**Student:** I want to know how many electrons from a point beam leave a thin window far off the axis. Surely that needs a full simulation of many collisions?

**Lecturer:** Far enough out, one collision does the work. Let a beam of zero width enter a film of thickness $t$ at normal incidence. We seek $f(r)$, the number per unit exit-plane area, per incident electron, at distance $r$ from the axis. The premises are independent elastic collisions with nuclei at rest, no energy loss and no scattering by atomic electrons. We use Gaussian units, so $e^2$ stands for $q_e^2/(4\pi\varepsilon_0)$ in SI. Momentum is $p$, speed is $v$, and $E$ is the kinetic energy.

## Problem 1: one nucleus

*Find the small-angle cross-section for deflection by a bare nucleus of charge $Ze$.*

**Solution.**

**Lecturer:** Take a nearly straight path with impact parameter $b$. With $x=v\tau$ along the path at time $\tau$, the transverse impulse is

$$\Delta p=\frac{Ze^2}{v}\int_{-\infty}^{\infty}\frac{b\,dx}{(b^2+x^2)^{3/2}}=\frac{2Ze^2}{vb}.$$

The angle is $\theta=\Delta p/p$, hence $b=2Ze^2/(pv\theta)$. A ring of impact parameters feeds a ring of solid angle $2\pi\theta\,d\theta$:

$$\frac{d\sigma}{d\Omega}=\frac{b}{\theta}\left|\frac{db}{d\theta}\right|=\frac{4Z^2e^4}{p^2v^2\theta^4}.$$

**Student:** I learned this with $E^2$ in the denominator. Where did it go?

**Lecturer:** For a nonrelativistic electron $pv=2E$, and the expression becomes $Z^2e^4/(E^2\theta^4)$. The impulse argument used $d\mathbf p/d\tau=\mathbf F$, which also holds relativistically. So $pv$ is the quantity to keep. From $p^2c^2=E(E+2mc^2)$ and $v=pc^2/(E+mc^2)$,

$$pv=\frac{E(E+2mc^2)}{E+mc^2}.$$

## Problem 2: from angle to exit plane

*Sum the single collisions over depth and over elements with number densities $n_Z$.*

**Solution.**

**Lecturer:** Let $s$ be the distance from the collision to the exit plane. At small angles $\theta=r/s$, and an exit area $dA$ subtends $d\Omega=dA/s^2$. A layer $ds$ of one element contributes

$$df=n_Z\,ds\;\frac{4Z^2e^4}{p^2v^2}\,\frac{s^4}{r^4}\,\frac1{s^2}.$$

Two powers of $s$ survive. Integrating from $0$ to $t$ gives

$$f(r)=\frac{K t^3}{3r^4},\qquad K=\sum_Z K_Z,\qquad K_Z=n_Z\left(\frac{2Ze^2}{pv}\right)^2.$$

For one element and nonrelativistic electrons this reads

$$f(r)=\frac{nZ^2e^4t^3}{3E^2r^4}.$$

**Student:** Why not put an average $Z$ into that formula?

**Lecturer:** The independent contributions add as $\sum n_Z Z^2$. The square of an average $Z$ differs from the average of $Z^2$ whenever the charges differ.

## Problem 3: the layer next to the exit

*Collisions with $s<r$ need large angles. Find what they do to the result for nonrelativistic electrons.*

**Solution.**

**Student:** This is my real objection. You integrated down to $s=0$, where $r/s$ is infinite. That is no small angle.

**Lecturer:** Then use the full Rutherford law, $d\sigma/d\Omega=Z^2e^4/[16E^2\sin^4(\theta/2)]$, and the full geometry. With $R=\sqrt{s^2+r^2}$ we have $\cos\theta=s/R$ and $d\Omega=s\,dA/R^3$. Since $\sin^2(\theta/2)=(R-s)/(2R)$ and $R-s=r^2/(R+s)$,

$$f_{\rm full}=\frac{nZ^2e^4}{4E^2r^4}\int_0^t\frac{s(R+s)^2}{R}\,ds.$$

Expand the integrand as $sR+2s^2+s^3/R$ and integrate. With $\rho=r/t$, the ratio to the small-angle result is

$$G(\rho)=\frac{f_{\rm full}}{f}=\frac14\left[2+\rho^3+(2-\rho^2)\sqrt{1+\rho^2}\right]=1+\frac{\rho^3}{4}+O(\rho^4).$$

**Student:** So the quadratic term cancels?

**Lecturer:** It does. The weight $s^2$ suppresses the layer you worried about, and $G\to1$ for $r\ll t$.

## Problem 4: the inner limit

*Find the conditions that keep $r$ outside the core. Include screening of the nuclei.*

**Solution.**

**Student:** If small $r$ is good, I could let $r$ go to zero. Then your density diverges.

**Lecturer:** Two premises fail on the way in: the bare nucleus and the single collision. Take screening first. Let each atom have the potential energy $-Ze^2e^{-R/a_Z}/R$, with $R$ now the distance from the nucleus and an assumed radius $a_Z=a_0Z^{-1/3}$, where $a_0$ is the Bohr radius. In the first Born approximation at small angles, $1/\theta^4$ becomes $1/(\theta^2+\theta_Z^2)^2$, with $\theta_Z=\hbar/(pa_Z)$. Repeating the depth integral multiplies the contribution of each element by

$$S(\eta)=3\int_0^1\frac{x^2\,dx}{(1+\eta^2x^2)^2}=\frac{3}{2\eta^2}\left[\frac{\arctan\eta}{\eta}-\frac1{1+\eta^2}\right],\qquad \eta=\frac{\theta_Zt}{r}.$$

For small $\eta$ this is $1-6\eta^2/5$ to second order. The first condition is therefore $r\gg\theta_Zt$.

**Student:** And the other collisions of the same electron?

**Lecturer:** At small angles a collision shifts the exit point by $s\theta$, and the shifts add as vectors. Split them at $r/2$. The unscreened law gives the mean number of larger shifts,

$$\mu=\int_{r/2}^{\infty}f(r')\,2\pi r'\,dr'=\frac{4\pi Kt^3}{3r^2}.$$

For Poisson statistics, having one such shift and no second one brings a factor $e^{-\mu}$. So we need $\mu\ll1$.

The smaller shifts have independent directions, so their mean squares add. Integrating $s^2\theta^2$ over the screened cross-section for $s\theta<r/2$ gives

$$W^2=\pi t^3\sum_Z K_ZJ(\alpha_Z),\qquad \alpha_Z=\frac{r}{2\theta_Zt},$$

$$J(\alpha)=\frac13\left[\ln(1+\alpha^2)-\alpha^2+\alpha^3\arctan\frac1\alpha\right].$$

**Student:** Does a random shift not average out?

**Lecturer:** Not for this tail. For an isotropic shift of length $\delta=\epsilon r$, the angular average of $|\mathbf r-\boldsymbol\delta|^{-4}$ is

$$r^{-4}\,\frac{1+\epsilon^2}{(1-\epsilon^2)^3}=r^{-4}\left(1+4\epsilon^2+\cdots\right).$$

The small shifts thus raise the tail by the relative amount $4W^2/r^2$ to second order. The third condition is $W\ll r$.

## Problem 5: a silicon nitride window

*Evaluate the tail for a 100 nm window and 60 keV electrons at $r=$ 30 nm. Then find the number landing between 30 nm and 40 nm.*

**Solution.**

**Lecturer:** Model the window as stoichiometric Si$_3$N$_4$ with an assumed density of 3 g/cm³. The atomic masses are 28.085 amu for Si and 14.007 amu for N. The number density of formula units is

$$n_{\rm f}=\frac{\text{density}}{3m_{\rm Si}+4m_{\rm N}},$$

which is 1.29 × 10²² cm⁻³. Each unit contributes $3\cdot14^2+4\cdot7^2$ to the sum of $Z^2$, that is 784. Silicon supplies 75 percent of $K$.

**Student:** And we put $E$ into the nonrelativistic formula?

**Lecturer:** Compare first. Here $pv$ is 113.7 keV, while $2E$ is 120.0 keV. The nonrelativistic formula would lower the density by 10 percent. With $pv$ the results are:

| Quantity | Value |
|---|---|
| $K$ | 6.48 × 10⁻⁶ nm⁻¹ |
| $f(r)$ from $Kt^3/(3r^4)$ | 2.67 × 10⁻⁶ nm⁻² per electron |
| $f(r)$ with $2E$ in place of $pv$ | 2.39 × 10⁻⁶ nm⁻² per electron |

For the ring, integrate $2\pi r f$ between its radii $r_1$ and $r_2$:

$$P=\frac{\pi Kt^3}{3}\left(\frac1{r_1^2}-\frac1{r_2^2}\right).$$

This gives 0.330 percent of the incident electrons.

**Student:** You chose the radius. Show me that it lies between the core and the thickness.

**Lecturer:** Put it through the tests of Problems 3 and 4:

| Test at the inner radius | Value |
|---|---|
| $r/t$ | 0.30 |
| Wide-angle change, $G-1$ (nonrelativistic) | 0.53 percent |
| Screening angle of Si, $\theta_Z$ | 35.3 mrad |
| Screening angle of N, $\theta_Z$ | 28.0 mrad |
| Change by screening, summed over elements | −1.5 percent |
| Mean number of shifts beyond $r/2$, $\mu$ | 0.030 |
| Change by the factor $e^{-\mu}$ | −3.0 percent |
| Root-mean-square smaller shift, $W$ | 4.3 nm |
| Change by smaller shifts, $4W^2/r^2$ | 8.2 percent |

**Student:** So the smaller shifts matter more than the wide angles I complained about.

**Lecturer:** At this radius they do, by the numbers in the table. Each listed change stays below a tenth, so the model passes these tests. The leading single-scattering density is

$$f(r)=\frac{4e^4t^3}{3p^2v^2r^4}\sum_Z n_ZZ^2.$$

At fixed composition and energy, doubling the thickness multiplies this tail by eight, and doubling the radius divides it by sixteen, as long as the same conditions hold.

The plot below shows the four changes from the table against $r$, for the same window of 100 nm and electrons of 60 keV. Toward the core, the smaller shifts raise the tail more and more, while screening and the factor $e^{-\mu}$ lower it. Farther out these three changes shrink and the wide-angle change grows, until it becomes the largest.

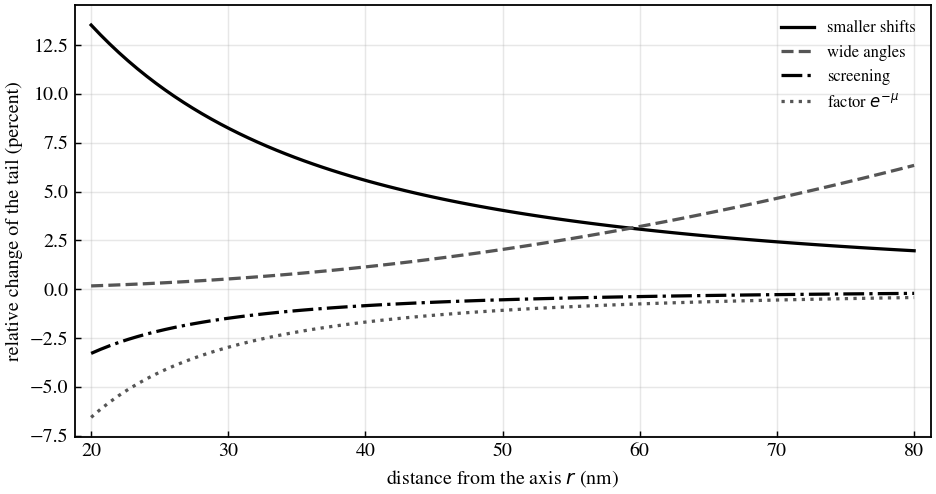

